\section{Premises and conventions}

A heater drives a wafer whose true temperature is $T(t)$. A sensor reports a reading $y(t)$. A controller sets the heater power $u(t)$ from the difference between the setpoint $r(t)$ and that reading. The quantity sought is $T-r$ during a ramp of the setpoint.

All four signals are deviations from a steady state in which setpoint, reading and true temperature coincide. The loop rests in that state for $t\le 0$, so every initial condition is zero. A dot denotes $\mathrm{d}/\mathrm{d}t$, and a hat denotes the Laplace transform, $\hat f(s)=\int_0^\infty f(t)\,\mathrm{e}^{-st}\,\mathrm{d}t$.

\paragraph{P1. Plant.} The plant is linear, time-invariant and self-regulating: a constant change of power leads to a constant change of temperature. Its transfer function is
\begin{equation}
\hat T=K\,\frac{N(s)}{D(s)}\,\hat u,\qquad N(0)=D(0)=1 .
\label{eq:plant}
\end{equation}
Here $N$ and $D$ are real polynomials without a common factor, $\deg N<\deg D=n$, and the zeros of $D$ have negative real parts. The static gain $K>0$ is a temperature per unit power.

\paragraph{P2. Sensor.} The sensor is a noise-free first-order lag of unit static gain and time constant $\tau_s>0$:
\begin{equation}
\tau_s\,\dot y+y=T .
\label{eq:sensor}
\end{equation}

\paragraph{P3. Controller.} The controller is proportional--integral (PI) and works in continuous time, with gain $K_c>0$ and integral time $T_i>0$:
\begin{equation}
u(t)=K_c\left[e(t)+\frac{1}{T_i}\int_0^t e(t')\,\mathrm{d}t'\right],\qquad e=r-y .
\label{eq:pi}
\end{equation}
The heater delivers this power without saturation. No feedforward term or disturbance acts.

\paragraph{P4. Setpoint.} For $t\ge0$ the setpoint rises at a constant rate $R>0$:
\begin{equation}
r(t)=Rt,\qquad \hat r=\frac{R}{s^2}.
\label{eq:ramp}
\end{equation}

\paragraph{P5. Stability.} Every zero of the closed-loop characteristic polynomial $P(s)$, defined in \eqref{eq:P}, has a negative real part.

\paragraph{Signs.} The \emph{measured error} is $e=r-y$; it is positive when the reading is below the setpoint. The \emph{true error} is
\begin{equation}
\varepsilon=T-r ;
\label{eq:epsdef}
\end{equation}
it is positive when the wafer is hotter than the setpoint.

\section{Closed-loop response}

With zero initial conditions, \eqref{eq:sensor} and \eqref{eq:pi} transform to
\begin{equation}
\hat y=\frac{\hat T}{M(s)},\qquad
\hat u=K_c\,\frac{1+T_i s}{T_i s}\,(\hat r-\hat y),\qquad
M(s)=1+\tau_s s .
\label{eq:blocks}
\end{equation}
The product $KK_c$ is dimensionless. Define a time $\tau_c$, called the loop lag, and a polynomial $A$ by
\begin{equation}
\tau_c=\frac{T_i}{KK_c},\qquad A(s)=(1+T_i s)\,N(s).
\label{eq:tauc}
\end{equation}
Insert \eqref{eq:blocks} into \eqref{eq:plant}:
\begin{equation}
\hat T=\frac{A}{\tau_c\,s\,D}\left(\hat r-\frac{\hat T}{M}\right).
\label{eq:loop}
\end{equation}
Multiply by $\tau_c sDM$ and collect the terms in $\hat T$. Their coefficient is the characteristic polynomial
\begin{equation}
P(s)=\tau_c\,s\,D(s)\,M(s)+A(s),
\label{eq:P}
\end{equation}
and the responses of wafer and reading are
\begin{equation}
\hat T=\frac{AM}{P}\,\hat r,\qquad \hat y=\frac{A}{P}\,\hat r .
\label{eq:Ty}
\end{equation}
The first term of \eqref{eq:P} has degree $n+2$ and vanishes at $s=0$. The second has degree at most $n$ and equals 1 at $s=0$. Hence $\deg P=n+2$ and $P(0)=1$.

Subtract $\hat r$ from $\hat T$ and use $M-1=\tau_s s$:
\begin{equation}
\hat\varepsilon=\frac{AM-A-\tau_c sDM}{P}\,\hat r
=\frac{s\,(\tau_s A-\tau_c DM)}{P}\,\hat r .
\label{eq:epstf}
\end{equation}
The factor $s$ cancels one of the two poles of the ramp \eqref{eq:ramp} at the origin:
\begin{equation}
\hat\varepsilon=\frac{R\,W(s)}{s\,P(s)},\qquad W=\tau_s A-\tau_c DM .
\label{eq:epshat}
\end{equation}

\section{The long-time limit}

\paragraph{Lemma.} Let $\hat f=V(s)/[sP(s)]$, where $V$ is a polynomial with $\deg V\le\deg P$ and $P$ satisfies P5. Then
\begin{equation}
\lim_{t\to\infty}f(t)=\frac{V(0)}{P(0)},\qquad \lim_{t\to\infty}\dot f(t)=0 .
\label{eq:lemma}
\end{equation}

\paragraph{Proof.} The fraction $\hat f$ is strictly proper, so its partial-fraction expansion has no polynomial part. Since $P(0)\ne0$, the origin is at most a simple pole, with residue $V(0)/P(0)$. Let $p_j$ be the distinct zeros of $P$ and $m_j$ their multiplicities. Inversion term by term gives, with constants $c_{jl}$,
\begin{equation}
f(t)=\frac{V(0)}{P(0)}+\sum_j\sum_{l=0}^{m_j-1}c_{jl}\,t^{l}\,\mathrm{e}^{p_jt},\qquad t>0 .
\label{eq:modes}
\end{equation}
By P5, $\operatorname{Re}p_j<0$. Each term of the finite sum therefore tends to zero, and so does its derivative. This proves \eqref{eq:lemma}.

\paragraph{Result.} In \eqref{eq:epshat}, $\deg W=n+1<\deg P$, so the lemma applies with $V=RW$. From $A(0)=D(0)=M(0)=1$ follows $W(0)=\tau_s-\tau_c$. Under P1--P5 the true error thus tends to
\begin{equation}
\boxed{\;\varepsilon_\infty=\lim_{t\to\infty}\,[T(t)-r(t)]
=R\left[\tau_s-\frac{T_i}{KK_c}\right].\;}
\label{eq:main}
\end{equation}
The limit contains the plant through its static gain $K$. The other coefficients of $N$ and $D$ enter the condition P5 and the decaying terms of \eqref{eq:modes}.

\section{Origin of the two terms}

Write the true error as a difference,
\begin{equation}
\varepsilon=(T-y)-(r-y)=(T-y)-e ,
\label{eq:split}
\end{equation}
and find the limit of each part separately.

\paragraph{Sensor term.} By \eqref{eq:Ty}, the transform of $\dot y$ is $s\hat y=RA/(sP)$. The lemma gives $\dot y\to R$: the reading acquires the slope of the setpoint. The sensor equation \eqref{eq:sensor} then gives
\begin{equation}
T-y=\tau_s\,\dot y\;\longrightarrow\;R\tau_s .
\label{eq:sensorterm}
\end{equation}
This limit is independent of the controller settings.

\paragraph{Controller term.} By \eqref{eq:P} and \eqref{eq:Ty}, $\hat e=(1-A/P)\,\hat r=R\tau_cDM/(sP)$. The lemma gives $\dot e\to0$ and
\begin{equation}
e\;\longrightarrow\;e_\infty=R\tau_c=\frac{RT_i}{KK_c}.
\label{eq:einf}
\end{equation}
Inserting \eqref{eq:sensorterm} and \eqref{eq:einf} into \eqref{eq:split} reproduces \eqref{eq:main}.

\paragraph{Power demand.} By \eqref{eq:blocks}, the transform of $\dot u$ is $s\hat u=R(1+T_is)DM/(KsP)$. Its numerator has degree $n+2$, so the lemma applies and $\dot u\to R/K$. A self-regulating plant thus needs a ramp of power to follow a ramp of temperature. Differentiate \eqref{eq:pi} and pass to the limit:
\begin{equation}
\dot u=K_c\left(\dot e+\frac{e}{T_i}\right)
\quad\Longrightarrow\quad
\frac{R}{K}=\frac{K_c}{T_i}\,e_\infty .
\label{eq:demand}
\end{equation}
So $e_\infty$ is the constant input at which the integrator produces the required power ramp.

\paragraph{Consequences.} Apart from decaying terms, $y=R(t-\tau_c)$ and $T=R(t-\tau_c+\tau_s)$. The reading trails the setpoint by the time $\tau_c$, and the wafer leads the reading by the time $\tau_s$. Three statements follow for stable loops.
\begin{enumerate}
\item In the limit the wafer is colder than the setpoint if $\tau_c>\tau_s$ and hotter if $\tau_c<\tau_s$. The reading is below the setpoint in both cases, so the sign of $e_\infty$ does not fix the sign of $\varepsilon_\infty$.
\item The limit $e_\infty$ does not contain $\tau_s$. Two loops with equal $\tau_c$ and sensor lags differing by $\Delta\tau_s$ have the same limiting reading, while their true temperatures differ by $R\,\Delta\tau_s$.
\item Raising $K_c/T_i$ lowers $e_\infty$ and raises $\varepsilon_\infty=R\tau_s-e_\infty$. Once $\tau_c<\tau_s$, a further reduction of the measured error enlarges the magnitude of the true error, which stays below $R\tau_s$.
\end{enumerate}

\paragraph{Null tuning.} The limit \eqref{eq:main} vanishes for
\begin{equation}
\tau_c=\tau_s,\qquad\text{that is,}\qquad \frac{K_c}{T_i}=\frac{1}{K\tau_s},
\label{eq:null}
\end{equation}
at every ramp rate. The measured error then tends to $R\tau_s$. Suppose the controller is set by \eqref{eq:null} while the plant gain is actually $K(1+\delta)$, with $\delta>-1$ and the loop still stable. Then $\tau_c=\tau_s/(1+\delta)$, and \eqref{eq:main} gives
\begin{equation}
\varepsilon_\infty=R\tau_s\,\frac{\delta}{1+\delta}.
\label{eq:mismatch}
\end{equation}

\section{Two variations of the sensor premise}

\paragraph{Lags in series.} Replace P2 by a chain of unit-gain lags $\tau_1,\dots,\tau_J$, such as a detector followed by filter stages. Then
\begin{equation}
M(s)=\prod_{j=1}^{J}(1+\tau_js)=1+s\,q(s),\qquad q(0)=\sum_{j=1}^{J}\tau_j ,
\label{eq:chain}
\end{equation}
with $q$ a polynomial. The steps from \eqref{eq:loop} to \eqref{eq:epshat} go through with $W=qA-\tau_cDM$, which has degree $n+J$, while $P$ has degree $n+J+1$. If the new $P$ satisfies P5, the lemma gives \eqref{eq:main} with $\tau_s$ replaced by the sum of the lags.

\paragraph{Gain different from one.} Replace P2 by $\hat y=h\hat T/M$ with $h>0$. The same elimination gives $\hat T=AM\hat r/P_h$, where $P_h=\tau_csDM+hA$ and $P_h(0)=h$. If $P_h$ satisfies P5, the lemma applied to $s\hat T$ gives $\dot T\to R/h$. Hence $\dot\varepsilon\to R(1/h-1)$, and for $h\ne1$ the true error grows without bound. Unit sensor gain is thus necessary for a finite limit. From here on P2 holds as first stated.

\section{Stability with a first-order plant}

Take $N=1$ and $D=1+\tau_ps$ with $\tau_p>0$, that is,
\begin{equation}
\tau_p\,\dot T+T=Ku .
\label{eq:first}
\end{equation}
Expanding \eqref{eq:P} gives
\begin{equation}
P(s)=\tau_c\tau_p\tau_s\,s^3+\tau_c(\tau_p+\tau_s)\,s^2+(\tau_c+T_i)\,s+1 .
\label{eq:cubic}
\end{equation}
For a cubic $a_3s^3+a_2s^2+a_1s+a_0$ with positive coefficients, the Routh--Hurwitz criterion makes P5 equivalent to $a_2a_1>a_3a_0$. Insert the coefficients of \eqref{eq:cubic} and divide by $\tau_c(\tau_p+\tau_s)$:
\begin{equation}
\tau_c+T_i>\frac{\tau_p\tau_s}{\tau_p+\tau_s}.
\label{eq:routh}
\end{equation}
The right side is smaller than both $\tau_s$ and $\tau_p$. For this plant the null tuning $\tau_c=\tau_s$ is therefore stable at every $T_i>0$, and the choice $T_i=\tau_p$ is stable at every $K_c>0$.

\section{Approach to the limit}

Keep the plant \eqref{eq:first} and set $T_i=\tau_p$. Then $A=D$, and both $P$ and $W$ contain the factor $1+\tau_ps$. Cancel it in \eqref{eq:epshat}:
\begin{equation}
\hat\varepsilon=R\,\frac{\tau_s-\tau_c-\tau_c\tau_ss}{s\,Q(s)},\qquad
Q(s)=\tau_c\tau_s\,s^2+\tau_c\,s+1 .
\label{eq:second}
\end{equation}
Define the natural frequency $\omega_0$ and damping ratio $\zeta$ by $Q=\tau_c\tau_s(s^2+2\zeta\omega_0s+\omega_0^2)$. Comparison of coefficients gives $\omega_0=(\tau_c\tau_s)^{-1/2}$ and
\begin{equation}
\zeta=\frac12\sqrt{\frac{\tau_c}{\tau_s}},\qquad
\varepsilon_\infty=R\tau_s\,(1-4\zeta^2).
\label{eq:zeta}
\end{equation}
The null tuning has $\zeta=1/2$. A critically damped or overdamped loop, $\zeta\ge1$, has $\varepsilon_\infty\le-3R\tau_s$.

Now let $\zeta<1$, that is, $\tau_c<4\tau_s$. Completing the square gives $Q=\tau_c\tau_s[(s+\sigma)^2+\omega^2]$ with
\begin{equation}
\sigma=\frac{1}{2\tau_s},\qquad
\omega=\sqrt{\frac{1}{\tau_c\tau_s}-\sigma^2}.
\label{eq:sigma}
\end{equation}
Split off the pole of \eqref{eq:second} at the origin, using $R(\tau_s-\tau_c)=\varepsilon_\infty$ and $1/\tau_s=2\sigma$:
\begin{equation}
\hat\varepsilon=\frac{\varepsilon_\infty}{s}
-\frac{\varepsilon_\infty(s+\sigma)+R+\sigma\varepsilon_\infty}{(s+\sigma)^2+\omega^2}.
\label{eq:partial}
\end{equation}
The second fraction is a sum of the transforms of a damped cosine and a damped sine. Hence
\begin{equation}
\varepsilon(t)=\varepsilon_\infty-\mathrm{e}^{-\sigma t}
\left[\varepsilon_\infty\cos\omega t+\frac{R+\sigma\varepsilon_\infty}{\omega}\sin\omega t\right].
\label{eq:transient}
\end{equation}
This has $\varepsilon(0)=0$ and $\dot\varepsilon(0)=-R$, so the wafer first falls behind the setpoint whatever the sign of $\varepsilon_\infty$. The bracket is a sinusoid of amplitude $E$, which gives the bound
\begin{equation}
|\varepsilon(t)-\varepsilon_\infty|\le E\,\mathrm{e}^{-\sigma t},\qquad
E=\sqrt{\varepsilon_\infty^2+\left(\frac{R+\sigma\varepsilon_\infty}{\omega}\right)^2}.
\label{eq:bound}
\end{equation}
For a tolerance $b$ with $0<b<E$, the true error stays within $b$ of its limit at all times after
\begin{equation}
t_b=2\tau_s\ln\frac{E}{b}.
\label{eq:settle}
\end{equation}

At the null tuning, $\omega=\sqrt3/(2\tau_s)$ and $\varepsilon=-(R/\omega)\,\mathrm{e}^{-\sigma t}\sin\omega t$. The extrema satisfy $\tan\omega t=\omega/\sigma=\sqrt3$, and their magnitudes decrease with time. The first and largest lies at $\omega t=\pi/3$:
\begin{equation}
t_*=\frac{2\pi\tau_s}{3\sqrt3},\qquad
\varepsilon(t_*)=-R\tau_s\exp\left(-\frac{\pi}{3\sqrt3}\right).
\label{eq:dip}
\end{equation}

\section{Peak temperature of a spike}

Model a spike as follows. The ramp runs until the setpoint reaches $r_1$, at the time $t_1=r_1/R$. The loop is then opened and the power is returned to $u=0$. Keep the premises of \eqref{eq:transient} and let $r_1\ge2E$.

By causality, \eqref{eq:bound} holds on $0\le t\le t_1$. Since $E\ge|\varepsilon_\infty|$, it gives $T(t_1)>0$. After $t_1$, by \eqref{eq:first}, $T$ decays as $\exp[-(t-t_1)/\tau_p]$. The maximum $T_{\max}$ is therefore reached on $0\le t\le t_1$, where
\begin{equation}
T(t)\le U(t)=Rt+\varepsilon_\infty+E\,\mathrm{e}^{-\sigma t}.
\label{eq:upper}
\end{equation}
The function $U$ is convex, so its maximum lies at an end of the interval. Since $r_1>E$, that end is $t_1$, and $T_{\max}\le U(t_1)$. From below, $T_{\max}\ge T(t_1)\ge r_1+\varepsilon_\infty-E\,\mathrm{e}^{-\sigma t_1}$. Together these give
\begin{equation}
\left|T_{\max}-r_1-\varepsilon_\infty\right|\le E\,\mathrm{e}^{-\sigma t_1}.
\label{eq:peak}
\end{equation}
The ramp error \eqref{eq:main} is thus also the error of the peak temperature, to within the right side of \eqref{eq:peak}.

\section{Numerical illustration: a filtered pyrometer in a spike anneal}

The setpoint rises at $R=150$~K/s from 900~K to 1350~K, so $r_1=450$~K and $t_1=3$~s. The wafer is a model system that obeys \eqref{eq:first} over the whole ramp, with assumed values $K=40$~K/kW and $\tau_p=4$~s. The pyrometer and its filter are represented by one unit-gain lag with an assumed $\tau_s=40$~ms. All results below belong to this model.

Set $T_i=\tau_p$, so that \eqref{eq:routh} holds at every controller gain. Tunings I and III have the assumed gains $K_c=1$~kW/K and $K_c=4$~kW/K. Tuning II is the null tuning \eqref{eq:null}. The tolerance for $t_b$ is $b=0.1$~K. In all three cases the wafer leads the reading, in the limit, by $R\tau_s=6.00$~K.

\begin{center}
\begin{tabular}{lccc}
\hline
Tuning & I & II & III \\
\hline
$K_c$ (kW/K) & $1.00$ & $2.50$ & $4.00$ \\
Loop lag $\tau_c$ (ms) & $100.0$ & $40.0$ & $25.0$ \\
Damping ratio $\zeta$ & $0.791$ & $0.500$ & $0.395$ \\
Measured error $e_\infty$ (K) & $15.00$ & $6.00$ & $3.75$ \\
True error $\varepsilon_\infty$ (K) & $-9.00$ & $0$ & $2.25$ \\
Amplitude $E$ (K) & $9.80$ & $6.93$ & $6.53$ \\
Time $t_b$ (s) & $0.367$ & $0.339$ & $0.334$ \\
Absolute peak temperature (K) & $1341.00$ & $1350.00$ & $1352.25$ \\
\hline
\end{tabular}
\end{center}

Each tuning has $\zeta<1$ and $r_1\ge2E$, so \eqref{eq:transient} and \eqref{eq:peak} apply. Each has $t_b<t_1$, so the true error settles during the ramp. With $\sigma t_1=37.5$, the right side of \eqref{eq:peak} lies below the last printed digit of the peak temperatures.

With tuning I the reading trails the setpoint by 15.00~K, while the wafer is too cold by the smaller amount of 9.00~K.

With tuning II the true error passes through its extremum \eqref{eq:dip} of $-3.28$~K at $t_*=48.4$~ms and then decays to zero, although the reading settles 6.00~K below the setpoint. If the plant gain exceeds the value used for tuning by an assumed 10\,\%, \eqref{eq:mismatch} gives a true error of $0.55$~K.

Going from tuning II to tuning III lowers the measured error from 6.00~K to 3.75~K. It also raises the true error from zero to 2.25~K: the wafer peaks above its target while the pyrometer reads below the setpoint.

The controller gain $K_c$ is varied in the plot of the two limiting errors, with $R=150$~K/s, $K=40$~K/kW, $T_i=\tau_p=4$~s and $\tau_s=40$~ms held fixed. The measured error $e_\infty$ falls as $1/K_c$ and stays positive, whereas the true error $\varepsilon_\infty$ changes sign at the null tuning, $K_c=2.50$~kW/K. At higher gains the reading approaches the setpoint, while the excess temperature of the wafer grows toward $R\tau_s=6.00$~K.

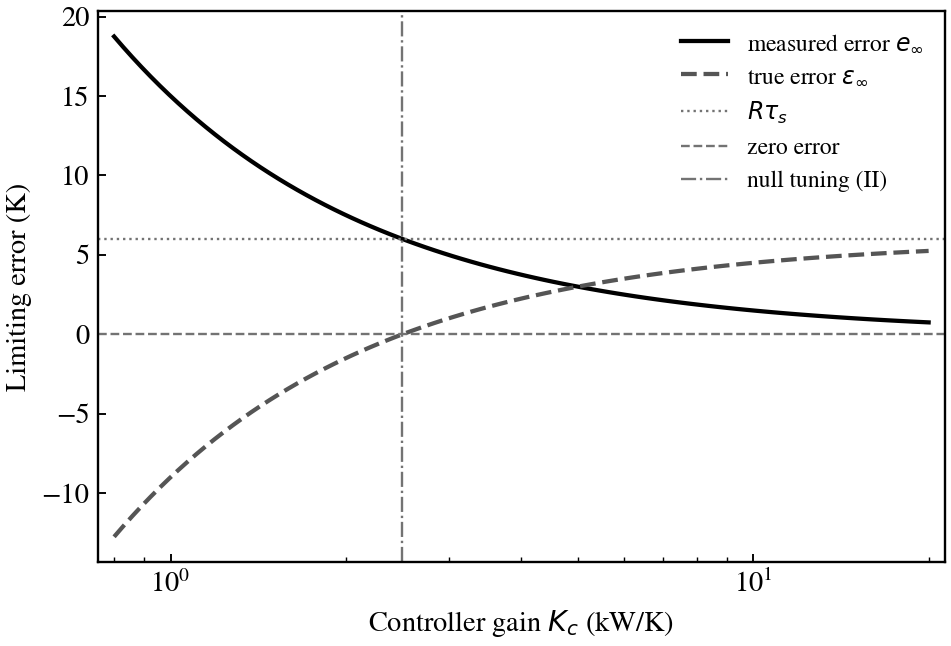

